Shape and peak of a defect cluster in a time-dependent defect spectroscopy map

The map and the premises

In time-dependent defect spectroscopy a small transistor is taken through the same cycle N times. A stress voltage is applied to the gate for a time ts. The gate is then switched to a recovery voltage, and the threshold voltage is recorded against the time t that has passed since the switch. When a defect in the gate oxide emits a carrier that it captured during stress, the recorded trace makes a step of height d.

Each step is entered as one point in a plane, with ln(t/t₀) on the horizontal axis and d on the vertical axis, where t₀ is any fixed unit of time. This plane is the map, and the points that one defect contributes over the N cycles are its cluster. Here ln is the natural logarithm, e is its base, and "per unit ln t" means per unit length along the horizontal axis.

Premise 1. The defect has two states, empty and charged, and is independent of other defects. At fixed gate voltage and temperature, the probability of a transition in a short interval δ is, to first order in δ, a constant rate times δ, whatever the earlier history.

Premise 2. During stress the capture rate is 1/τc and the emission rate is zero. Step 2 relaxes the second condition.

Premise 3. During recovery the emission rate is 1/τe and the capture rate is zero. The switch from stress to recovery is instantaneous and leaves the state of the defect unchanged. Thus the capture time τc belongs to the stress voltage and the emission time τe to the recovery voltage.

Premise 4. Every cycle begins with the defect empty, and the cycles are independent.

Premise 5. The recorded step height has a Gaussian distribution with mean d₀ and standard deviation σ, independent of the time of emission and of ts. Every emission within the recording window is recorded.

Step 1. Charging the defect

Predict: if the stress lasts one tenth of the capture time, is the defect charged with a probability of one tenth, or more, or less?

Let p(θ) be the probability that the defect is charged after a time θ under stress. A capture in the next interval δ requires an empty defect, which has probability 1 − p, and then occurs with probability δ/τc. By Premise 2 nothing leaves the charged state, so p grows by (1 − p)δ/τc. Dividing by δ and letting δ tend to zero gives

dp/dθ = (1 − p)/τc.

The quantity 1 − p therefore decays at the rate 1/τc. It starts at 1 by Premise 4, so it equals exp(−θ/τc). At the end of stress the probability of the charged state is

P = 1 − exp(−ts/τc).   (1)

To answer the question, put a = ts/τc and write P as the integral of exp(−v) over v from 0 to a. For v > 0 the integrand lies between 1 − v and 1. Integrating these two bounds gives

a − a²/2 < P < a.   (2)

The probability is less than one tenth, because a defect that has already captured a carrier cannot capture another.

Step 2. When emission during stress can be neglected

Predict: if the defect can also emit during stress, at a rate k, which product of a rate and a time limits the error of equation (1)?

The charged state now loses probability at the rate kp, so

dp/dθ = (1 − p)/τc − kp = 1/τc − λp, with λ = 1/τc + k.

Multiplying by exp(λθ) turns this into d[p exp(λθ)]/dθ = exp(λθ)/τc. Integrate from 0 to ts with p(0) = 0, divide by exp(λts), and substitute w = ts − θ. The probability at the end of stress becomes

Pk = (1/τc) ∫ exp(−w/τc) exp(−kw) dw = [1 − exp(−λts)]/(λτc),   (3)

where w runs from 0 to ts. Without the factor exp(−kw), the integral expression would equal P. That factor lies between exp(−k ts) and 1 over the whole range, so

P exp(−k ts) ≤ Pk ≤ P.   (4)

The relative reduction of P is at most 1 − exp(−k ts), which is itself at most k ts. Emission during stress is therefore negligible when k ts ≪ 1. For any k, equations (10), (12) and (13) below hold with Pk in place of P.

Step 3. Waiting for the emission

Predict: given a defect that is charged at t = 0, which short interval of fixed length is most likely to contain its emission: one near t = 0 or one near t = τe?

Let S(t) be the probability that this defect is still charged at time t. By Premise 1, the moment at which it was charged has no influence on S. By Premise 3, it survives a further interval δ with probability 1 − δ/τe, and once empty it stays empty. Hence dS/dt = −S/τe with S(0) = 1.

The probability of emission between t and t + dt is the loss of S in that interval. Writing it as f(t) dt, we have f = −dS/dt, and so

S(t) = exp(−t/τe),   f(t) = (1/τe) exp(−t/τe).   (5)

Integration by parts gives the mean waiting time, with both integrals running from 0 to ∞:

∫ t f(t) dt = ∫ S(t) dt = τe.

The boundary term tS vanishes at both ends. The mean is τe, but f decreases from t = 0 onward. Among intervals of equal length, the earliest is the most likely to contain the emission.

Step 4. Passing to the logarithmic axis

Predict: since f is largest at t = 0, do the points pile up at the far left of the map?

Define the dimensionless variables

u = t/τe,   x = ln u.

Since x = ln(t/t₀) − ln(τe/t₀), it is the horizontal coordinate of the map with its origin moved to t = τe. A density per unit x is therefore a density per unit ln t.

The relation between t and x is one to one and increasing. An emission falls in an interval dt if and only if it falls in the corresponding interval dx, so the density g per unit x satisfies g dx = f dt. From t = τe exp(x) we get dt/dx = t. Therefore g = t f(t), that is,

g = (t/τe) exp(−t/τe) = u exp(−u) = exp(x − eˣ).   (6)

The normalisation is preserved: with dx = du/u, the integral of g over all x becomes the integral of exp(−u) over u from 0 to ∞, which is 1.

The points do not pile up on the left. Equal lengths of the logarithmic axis cover time intervals proportional to t, and this factor takes g to zero as t tends to zero. On the right, g goes to zero because the defect is unlikely to be still charged.

Step 5. Position and height of the peak

Predict: where does the rising factor u balance the falling factor exp(−u), and does the height at that point depend on τe?

Differentiate the last form of equation (6) by the chain rule:

dg/dx = (1 − eˣ) exp(x − eˣ).

The second factor is positive. The first is positive for x < 0, zero at x = 0 and negative for x > 0. Thus g rises up to x = 0 and falls beyond it, and it has a single maximum:

t(peak) = τe,   g(peak) = exp(0 − 1) = 1/e.   (7)

The height is 0.368 per unit ln t. The emission time enters equation (6) through the origin of x alone. Changing τe therefore slides the curve along the axis and leaves its height and shape unchanged.

If the axis is marked in decades, its coordinate is log₁₀(t/t₀), and one unit of it spans ln 10 units of x. The density per decade is then g ln 10. Its peak is still at t = τe, with height (ln 10)/e = 0.847.

Step 6. Width and asymmetry

Predict: does a defect with one sharply defined τe give a narrow cluster? Do half of its points lie on each side of the peak?

The curve is at half its maximum where

u exp(−u) = 1/(2e).

Because g rises from zero to its peak and then falls back to zero, this equation has two roots, u₁ < 1 < u₂. Solving it numerically gives u₁ = 0.232 and u₂ = 2.68. Taking logarithms shows that ln u₁ − u₁ = ln u₂ − u₂. The full width at half maximum is therefore

Δx = ln(u₂/u₁) = u₂ − u₁ = 2.45.

This is 1.06 decades, whatever the value of τe. The spread comes from the randomness of the waiting time, so adding cycles fills in the curve without narrowing it.

To compare the two sides, take a distance y > 0 to the left and to the right of the peak. Equation (6) gives

g(−y)/g(y) = exp(−2y + eʸ − e⁻ʸ) = exp[2(sinh y − y)] > 1,   (8)

since sinh y > y for positive y. The early side is higher than the late side at every distance. By equation (5), the fraction of emissions before the peak is 1 − S(τe) = 1 − 1/e = 0.632, which is more than half.

Now predict: does the average of ln t over the cluster fall at the peak?

Let ⟨…⟩ denote an average with the density g. For s > −1, the substitution u = eˣ gives Euler's integral for the gamma function, with u running from 0 to ∞:

⟨exp(sx)⟩ = ∫ uˢ exp(−u) du = Γ(1 + s).

The first derivative of ln⟨exp(sx)⟩ at s = 0 is the mean of x, and the second is its variance. The first two derivatives of ln Γ at argument 1 are −γ and π²/6, where γ = 0.5772 is Euler's constant. Hence

⟨x⟩ = −γ,   ⟨x²⟩ − ⟨x⟩² = π²/6.   (9)

The centre of gravity lies to the left of the peak, at the time τe exp(−γ) = 0.561 τe. To recover τe from that time, multiply it by exp(γ) = 1.78.

Step 7. The whole cluster

Predict: does a shorter stress move the peak, change the width, or reduce all parts of the cluster by the same factor?

A cycle contributes a point in the small rectangle dx dd, where dd is an interval of step height, if three things happen. The defect must be charged at the end of stress, with probability P. Given this, it must emit within dx, with probability g(x) dx. Given both, its step must be recorded within dd, with probability h(d) dd, where by Premise 5

h(d) = exp[−(d − d₀)²/(2σ²)] / (σ√(2π)).

The product rule for conditional probabilities gives the expected number of points per cycle, per unit ln t and per unit step height:

M(x, d) = P g(x) h(d).   (10)

Integrating over d removes h, whose integral is 1. Inserting equations (1) and (6) then gives the profile of the cluster along the time axis, per cycle and per unit ln t:

m(t) = [1 − exp(−ts/τc)] (t/τe) exp(−t/τe).   (11)

The stress time appears in P and in neither g nor h, so it weights the whole cluster by one factor. Both g and h have a single maximum. Under Premises 1 to 5 the cluster therefore peaks at t = τe and d = d₀, with

m(peak) = P/e,   M(peak) = P/(eσ√(2π)).   (12)

For the outline of the cluster, set M equal to M(peak) exp(−L), with L > 0, and take logarithms. The weight P cancels and leaves

eˣ − 1 − x + (d − d₀)²/(2σ²) = L.

Near the peak, eˣ − 1 − x has the leading term x²/2, so the contours approach ellipses as L tends to zero. Every contour is symmetric about d = d₀. By equation (8), every contour reaches farther toward early times than toward late times.

Step 8. Counting the points

Predict: the position of the cluster gives τe and d₀. Which of its features gives τc?

Take a recording window from t₁ to t₂ and include all step heights. By equation (5), a charged defect emits within it with probability

Q = S(t₁) − S(t₂) = exp(−t₁/τe) − exp(−t₂/τe).

By Premise 3 a cycle gives at most one point, and it gives one in the window with probability PQ. The cycles are independent, so the number of points is binomial. Its mean n and standard deviation σn are

n = NPQ,   σn = √[NPQ(1 − PQ)].   (13)

The same formulas hold for a single time bin, with its edges in place of t₁ and t₂. Solving the first for P and inverting equation (1) gives

τc = −ts / ln[1 − n/(NQ)].   (14)

The capture time thus follows from the expected number of points, once τe has fixed Q.

Numerical illustration: stress for one tenth of the capture time

Take a model defect in a gate oxide with the assumed parameters τc = 10 ms, τe = 50 ms, d₀ = 2 mV and σ = 0.1 mV. All results below belong to this model. Apply N = 2000 cycles with ts = 1 ms, so that ts/τc = 1/10, and record from t₁ = 0.01 ms to t₂ = 1 s.

Predict: roughly how many points will the cluster contain, and where will its peak lie?

Equation (1) gives P = 1 − exp(−1/10) = 0.09516, which lies between the bounds 0.09500 and 1/10 of equation (2). The window has Q = 0.9998. By equation (13), the expected number of points is 190.3, with a standard deviation of 13.1. Inserting this expected number into equation (14) returns τc = 10 ms.

The peak lies at t = 50 ms and d = 2 mV. By equation (12), the time profile has the height P/e = 0.0350 per cycle and per unit ln t, or 0.0806 per cycle and per decade. The two-dimensional density peaks at 0.140 per cycle, per unit ln t and per mV. The profile is at half height at 11.6 ms and 134 ms, and the centre of gravity of the complete cluster lies at 28.1 ms.

Divide the time axis into bins half a decade wide, each extending a quarter of a decade to either side of its centre. Equation (13) gives these expected counts in the seven bins around the peak:

Centre 0.500 ms: 2.3 points
Centre 1.58 ms: 7.1 points
Centre 5 ms: 20.6 points
Centre 15.8 ms: 50.9 points
Centre 50 ms: 76.3 points
Centre 158 ms: 31.5 points
Centre 500 ms: 0.7 points

The bin centred on τe has the largest count. That count is below the product of N, the peak height and the bin width, which is 80.6, because the profile falls away on both sides within the bin. The bin one decade before the peak holds 30 times the expected count of the bin one decade after it, in the direction required by equation (8).

If the model is given an assumed emission rate under stress of k = 10 s⁻¹, equation (3) lowers every count by 0.49 %. This is within the bound k ts = 1.0 % from Step 2.

Predict, with k = 0 again: what happens to this cluster if the stress time is doubled?

With a = 1/10, the weight changes by the factor

[1 − exp(−2a)]/[1 − exp(−a)] = 1 + exp(−a) = 1.90.

Every expected count grows by this factor, which is less than 2. The peak stays at 50 ms, and the full width at half maximum stays at 1.06 decades.

What does the cluster look like along the time axis before and after the stress time is doubled? The figure shows the profile m(t) of equation (11) for ts = 1 ms and ts = 2 ms, with τc = 10 ms and τe = 50 ms held fixed. The two curves differ only by the factor 1.90: both rise slowly on the early side, peak at τe and fall steeply on the late side, and both are at half height at the marked times u₁τe = 11.6 ms and u₂τe = 134 ms.

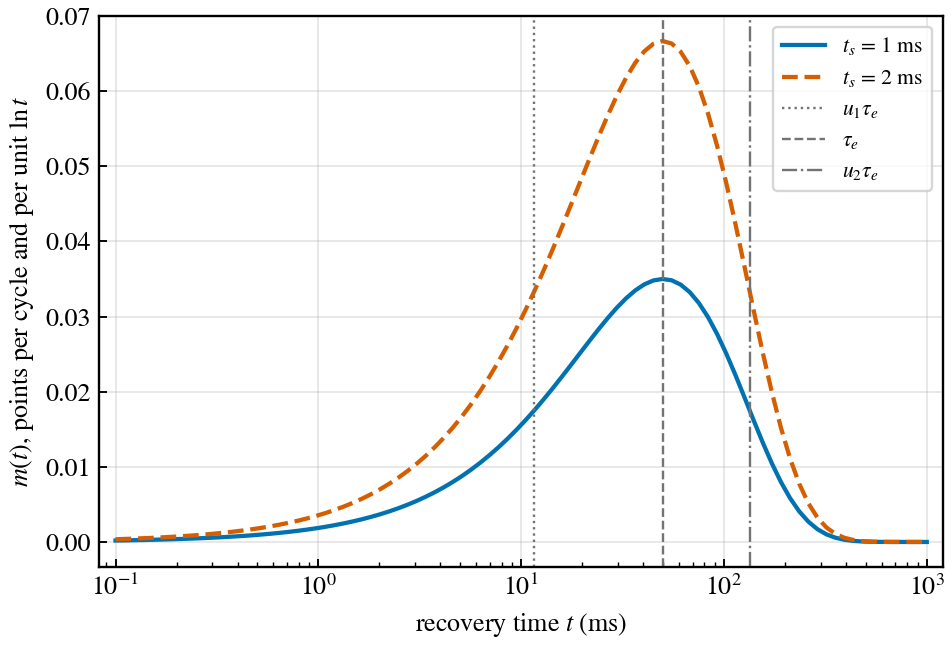

